\section*{Decay of a coherent composition modulation in a Ge-rich SiGe film}

\subsection*{Problem}

A laterally wide film of mean composition Si$_{0.2}$Ge$_{0.8}$ carries a planar composition modulation of small amplitude. Its period along [001] is 5 nm, the temperature is 600 $^\circ$C, and all layers share one in-plane lattice parameter, that of the relaxed mean composition. Find the decay rate of the modulation. Then predict the sign and size of its response, first by reasoning and then by calculation, when one condition is changed:
\begin{itemize}
\item[(a)] the period is halved;
\item[(b)] the lattice mismatch coefficient is halved;
\item[(c)] a substrate imposes a uniform in-plane compression of magnitude 0.02 on the mean composition;
\item[(d)] the modulation runs along [111] in a (111) film;
\item[(e)] the temperature is raised to 650 $^\circ$C.
\end{itemize}
Every change starts from the same reference state.

\subsection*{Reference state (7 marks)}

\textbf{Conventions.} Let $x$ be the atomic fraction of Ge, $x_0$ its mean, $u=x-x_0$, and $z$ the coordinate along the modulation. Lengths and volumes refer to the unstrained crystal of mean composition. The flux $J$ is defined by
\begin{equation}
\frac{\partial x}{\partial t}=-\frac{\partial J}{\partial z},\qquad
J=-M\frac{\partial \mu}{\partial z},\qquad
\mu=\frac{\delta \mathcal F}{\delta x},
\end{equation}
where $M>0$ is the mobility and $\mathcal F$ the free energy per unit film area. Thus $J$ has the unit of a velocity and $\mu$ that of an energy density. Energy densities are given in GPa, because $1\ \mathrm{J\,m^{-3}}=1\ \mathrm{Pa}$.

\textbf{Elastic energy.} Let $\eta=d\ln a/dx$ be constant, with $a$ the relaxed lattice parameter, and let $e$ be the in-plane strain of the mean composition, positive in tension. A layer of composition $x_0+u$ would relax to an in-plane length larger by the fraction $\eta u$. Coherency prevents this, so to first order its in-plane strain is $e-\eta u$. Mechanical equilibrium makes the normal stress independent of $z$, and the free surface makes it zero. For a (001) layer with in-plane strain $\varepsilon$ and normal strain $\varepsilon_n$, linear elasticity gives
\begin{equation}
W=C_{11}\left(\varepsilon^2+\tfrac12\varepsilon_n^2\right)+C_{12}\left(\varepsilon^2+2\varepsilon\varepsilon_n\right).
\end{equation}
Setting $\partial W/\partial\varepsilon_n=0$ yields $\varepsilon_n=-2C_{12}\varepsilon/C_{11}$, and therefore
\begin{equation}
W=Y\varepsilon^2,\qquad Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.
\end{equation}
The modulus $Y$ is the biaxial modulus of the (001) layer.

\textbf{Decay rate.} With a gradient energy $\kappa(\partial x/\partial z)^2$ and a chemical free-energy density $f(x)$,
\begin{equation}
\mathcal F=\int\left[f(x)+Y(e-\eta u)^2+\kappa\left(\frac{\partial x}{\partial z}\right)^2\right]dz .
\end{equation}
For constant $Y$ and $\kappa$ the functional derivative is
\begin{equation}
\mu=f'(x)-2\eta Y(e-\eta u)-2\kappa\frac{\partial^2u}{\partial z^2}.
\label{eq:mu}
\end{equation}
To first order in $u$, $f'(x)=f'(x_0)+f''(x_0)u$. The gradient of $\mu$ is already of first order, so $M$ is taken at $x_0$. This gives
\begin{equation}
\frac{\partial u}{\partial t}=M\left[(f''+2\eta^2Y)\frac{\partial^2u}{\partial z^2}-2\kappa\frac{\partial^4u}{\partial z^4}\right].
\end{equation}
Inserting $u=A\,e^{-\Gamma t}\cos kz$ gives
\begin{equation}
\boxed{\Gamma=Mk^2S,\qquad S=f''+2\eta^2Y+2\kappa k^2 .}
\label{eq:rate}
\end{equation}
A positive $\Gamma$ means decay of the amplitude.

The energy balance confirms the factors of 2. For instantaneous amplitude $A$ and $e=0$, the mean excess energy density is $A^2S/4$, which changes at the rate $-\Gamma A^2S/2$. The mean dissipation is $M\langle(\partial\mu/\partial z)^2\rangle=Mk^2S^2A^2/2$. Equating loss and dissipation returns $\Gamma=Mk^2S$.

\textbf{Model values.} The chemical part is a regular solution with $n=8/a^3$ atoms per volume and interaction energy $w$:
\begin{equation}
f=n\left\{k_{\mathrm B}T\,[x\ln x+(1-x)\ln(1-x)]+w\,x(1-x)\right\}.
\end{equation}
Two differentiations give
\begin{equation}
f''(x_0)=n\left[\frac{k_{\mathrm B}T}{x_0(1-x_0)}-2w\right].
\end{equation}
The assumed parameters are $a=0.56$ nm, $w=0.04$ eV, $\eta=0.04$ and $\kappa=0.02$ eV/nm. The chemical interdiffusivity $Mf''$ in the reference state is assumed to be 0.4 nm$^2$ per hour, which fixes $M$.

For the elastic constants the model adopts those of germanium, $C_{11}=129$ GPa, $C_{12}=48$ GPa and $C_{44}=67$ GPa (compiled values by Råsander, 2015; temperature not stated). Assigning them to the alloy at both temperatures is an assumption. All resulting rates are therefore those of the model.

The biaxial modulus is $Y=141$ GPa. The three contributions to $S$ are
\begin{align}
f''&=2.85\ \mathrm{GPa},\\
2\eta^2Y&=0.452\ \mathrm{GPa},\\
2\kappa k^2&=0.0101\ \mathrm{GPa}.
\end{align}
Their sum is $S_0=3.31$ GPa. The rate is $\Gamma_0=0.734$ per hour, so the amplitude falls by a factor $e^{-1}$, with $e$ here the base of natural logarithms, in 1.36 hours.

For the responses, define the elastic and gradient shares
\begin{equation}
s_{\mathrm{el}}=\frac{2\eta^2Y}{S_0},\qquad s_{\mathrm{g}}=\frac{2\kappa k^2}{S_0}.
\end{equation}
They amount to 13.7\,\% and 0.306\,\%. Coherency thus accelerates the decay: at the same $M$, deleting the elastic term would reduce $\Gamma_0$ by the share $s_{\mathrm{el}}$.

\subsection*{(a) Half the period (3 marks)}

\textbf{Reasoning.} Halving the period doubles $k$. The prefactor $k^2$ in \eqref{eq:rate} grows by a factor of 4: composition gradients are steeper and atoms have a shorter way to travel. The gradient term inside $S$ also grows by a factor of 4, while the chemical and elastic terms do not contain $k$. The rate therefore rises by more than a factor of 4. It rises by less than a factor of 16, because $f''+2\eta^2Y$ is positive and stays fixed.

\textbf{Calculation.} The new sum is $S_0+3(2\kappa k^2)$, with $k$ the original wave number. Hence
\begin{equation}
\frac{\Gamma_a}{\Gamma_0}=4(1+3s_{\mathrm g})=4.04.
\end{equation}
At the new period of 2.5 nm the rate is 2.96 per hour. The elastic term keeps its value, but its share of the larger sum falls from 13.7\,\% to 13.5\,\%. The shorter period accelerates the decay through $k^2$ and the gradient energy, not through a larger coherency term.

\subsection*{(b) Half the mismatch coefficient (3 marks)}

\textbf{Reasoning.} A smaller $\eta$ means less strain for the same composition difference. Less elastic energy is released when the layers mix, so the driving force and the rate fall. Since the energy is quadratic in strain, halving $\eta$ leaves one quarter of the elastic term and removes three quarters. The relative decrease in rate must be smaller than $s_{\mathrm{el}}$. Reversing the sign of $\eta$ would leave the rate unchanged, because $\eta$ enters as its square.

\textbf{Calculation.} With $M$, $k$, $f''$ and $\kappa$ held fixed,
\begin{equation}
\frac{\Gamma_b}{\Gamma_0}=1-\frac34s_{\mathrm{el}}=0.898.
\end{equation}
The rate falls by 10.2\,\%, to 0.659 per hour.

\subsection*{(c) Uniform compression by the substrate (3 marks)}

\textbf{Reasoning.} The substrate increases the stored elastic energy, which may suggest a faster decay. Diffusion, however, responds to the gradient of $\mu$. A uniform strain changes the potential by the same amount in every layer, so it adds no gradient. The premises are that the film remains coherent and that $M$, $f$, $\kappa$, $Y$ and $\eta$ do not depend on $e$. The predicted response is zero.

\textbf{Calculation.} Expansion of the elastic energy density gives
\begin{equation}
Y(e-\eta u)^2=Ye^2-2\eta Ye\,u+\eta^2Yu^2 .
\end{equation}
The first term is a constant energy. The second contributes the constant $-2\eta Ye$ to $\mu$, and the third supplies the coherency term in \eqref{eq:rate}. For the stated compression, $e$ is negative and the potential rises uniformly by 0.226 GPa. The uniform part of the stored energy is 0.0565 GPa. Neither contribution has a gradient, so
\begin{equation}
\frac{\Gamma_c}{\Gamma_0}=1 .
\end{equation}
The relevant quantity is the variation of strain from layer to layer, whose coefficient $\eta$ is unchanged.

\subsection*{(d) Modulation along [111] (4 marks)}

\textbf{Reasoning.} In a cubic crystal, mobility and gradient-energy coefficient are second-rank tensors and hence isotropic. The chemical curvature has no direction either. The orientation therefore acts through $Y$. The sign of the response follows from whether a (111) layer is stiffer in biaxial strain than a (001) layer.

For in-plane strain $\varepsilon$ and normal strain $\varepsilon+\delta$ along [111], each cubic axis has normal strain $\varepsilon+\delta/3$, and each tensor shear component is $\delta/3$. With $B=C_{11}+2C_{12}$,
\begin{equation}
W=\frac32B\left(\varepsilon+\frac{\delta}{3}\right)^2+\frac23C_{44}\delta^2 .
\end{equation}
Threefold symmetry excludes a linear coupling to shear of the normal direction. Minimisation gives $\delta=-3B\varepsilon/(B+4C_{44})$ and
\begin{equation}
Y_{111}=\frac{6C_{44}B}{B+4C_{44}} .
\end{equation}
The difference from the (001) modulus can be written as
\begin{equation}
Y_{111}-Y=\frac{B^2\,[\,2C_{44}-(C_{11}-C_{12})\,]}{C_{11}(B+4C_{44})}.
\end{equation}
Here $2C_{44}=134$ GPa exceeds $C_{11}-C_{12}=81$ GPa. The (111) layer is stiffer, and the rate must rise.

\textbf{Calculation.} The modulus increases from 141 GPa to 183 GPa. This relative change is weighted by the elastic share:
\begin{equation}
\frac{\Gamma_d}{\Gamma_0}=1+s_{\mathrm{el}}\left(\frac{Y_{111}}{Y}-1\right)=1.04.
\end{equation}
The modulus grows by 29.9\,\%, but the rate grows by 4.08\,\%, to 0.764 per hour.

\subsection*{(e) Higher temperature (4 marks)}

\textbf{Reasoning.} Two factors change. First, the entropy of mixing contributes a curvature proportional to $T$, so $f''$ and $S$ increase. Second, the mobility is taken as thermally activated,
\begin{equation}
M(T)\propto\exp\left(-\frac{E_a}{k_{\mathrm B}T}\right),
\end{equation}
with an assumed activation energy $E_a=3.2$ eV. Both factors increase $\Gamma$. The parameters $n$, $w$, $\eta$, $Y$ and $\kappa$ are held fixed. The elastic term thus stays constant while its share of $S$ falls.

\textbf{Calculation.} Let $T_0$ and $T_1$ be the old and new absolute temperatures. The thermodynamic factor is
\begin{equation}
\frac{S_1}{S_0}=1+\frac{n k_{\mathrm B}(T_1-T_0)}{x_0(1-x_0)S_0}=1.06.
\end{equation}
Its relative increase, 5.94\,\%, is larger than that of the absolute temperature, 5.73\,\%. The reason is that the negative interaction term in $S_0$, of magnitude $2nw=0.584$ GPa, exceeds the sum of the elastic and gradient terms, 0.462 GPa. The entropic term is therefore larger than $S_0$ itself.

The mobility factor is
\begin{equation}
\frac{M_1}{M_0}=\exp\left[\frac{E_a}{k_{\mathrm B}}\left(\frac1{T_0}-\frac1{T_1}\right)\right]=10.0.
\end{equation}
The product of the two factors is
\begin{equation}
\frac{\Gamma_e}{\Gamma_0}=\frac{M_1}{M_0}\frac{S_1}{S_0}=10.6.
\end{equation}
The new rate is 7.78 per hour. Most of the acceleration comes from mobility, and the elastic share falls from 13.7\,\% to 12.9\,\%.

\subsection*{Summary of the responses}

\begin{center}
\begin{tabular}{lll}
Change & $\Gamma/\Gamma_0$ & Quantity that acts \\
\hline
(a) half the period & 4.04 & $k^2$ and $2\kappa k^2$ \\
(b) half the mismatch coefficient & 0.898 & $\eta^2$ \\
(c) uniform compression & 1 & none \\
(d) modulation along [111] & 1.04 & $Y$ \\
(e) higher temperature & 10.6 & $M$ and $f''$ \\
\end{tabular}
\end{center}

The temperature rise gives the largest factor in this model. Changes (b) and (d) act through the coherency term alone, so their relative effects equal the relative change of $\eta^2Y$ multiplied by $s_{\mathrm{el}}$.

The mismatch coefficient $\eta$ is varied in the plot of the decay rate $\Gamma$ for modulations along [001] and [111], with the mean Ge fraction 0.8, the period 5 nm, the temperature 600 $^\circ$C and the mobility $M$ held fixed. Both curves are parabolas symmetric about $\eta=0$, where they meet because the coherency term vanishes. Away from this point the [111] curve lies higher, and the gap widens with the magnitude of $\eta$.

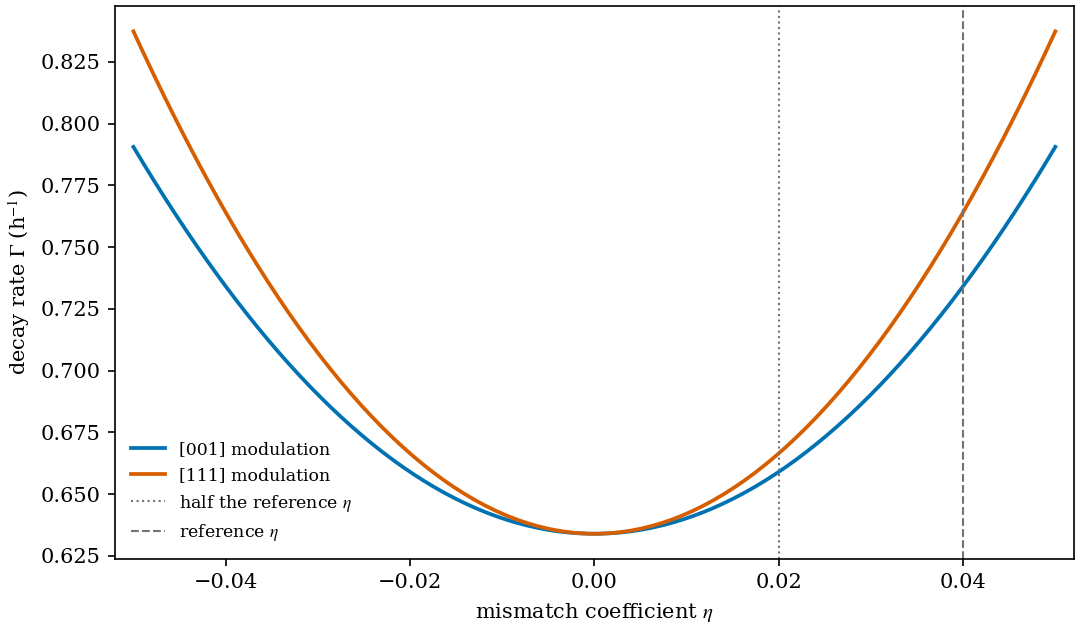

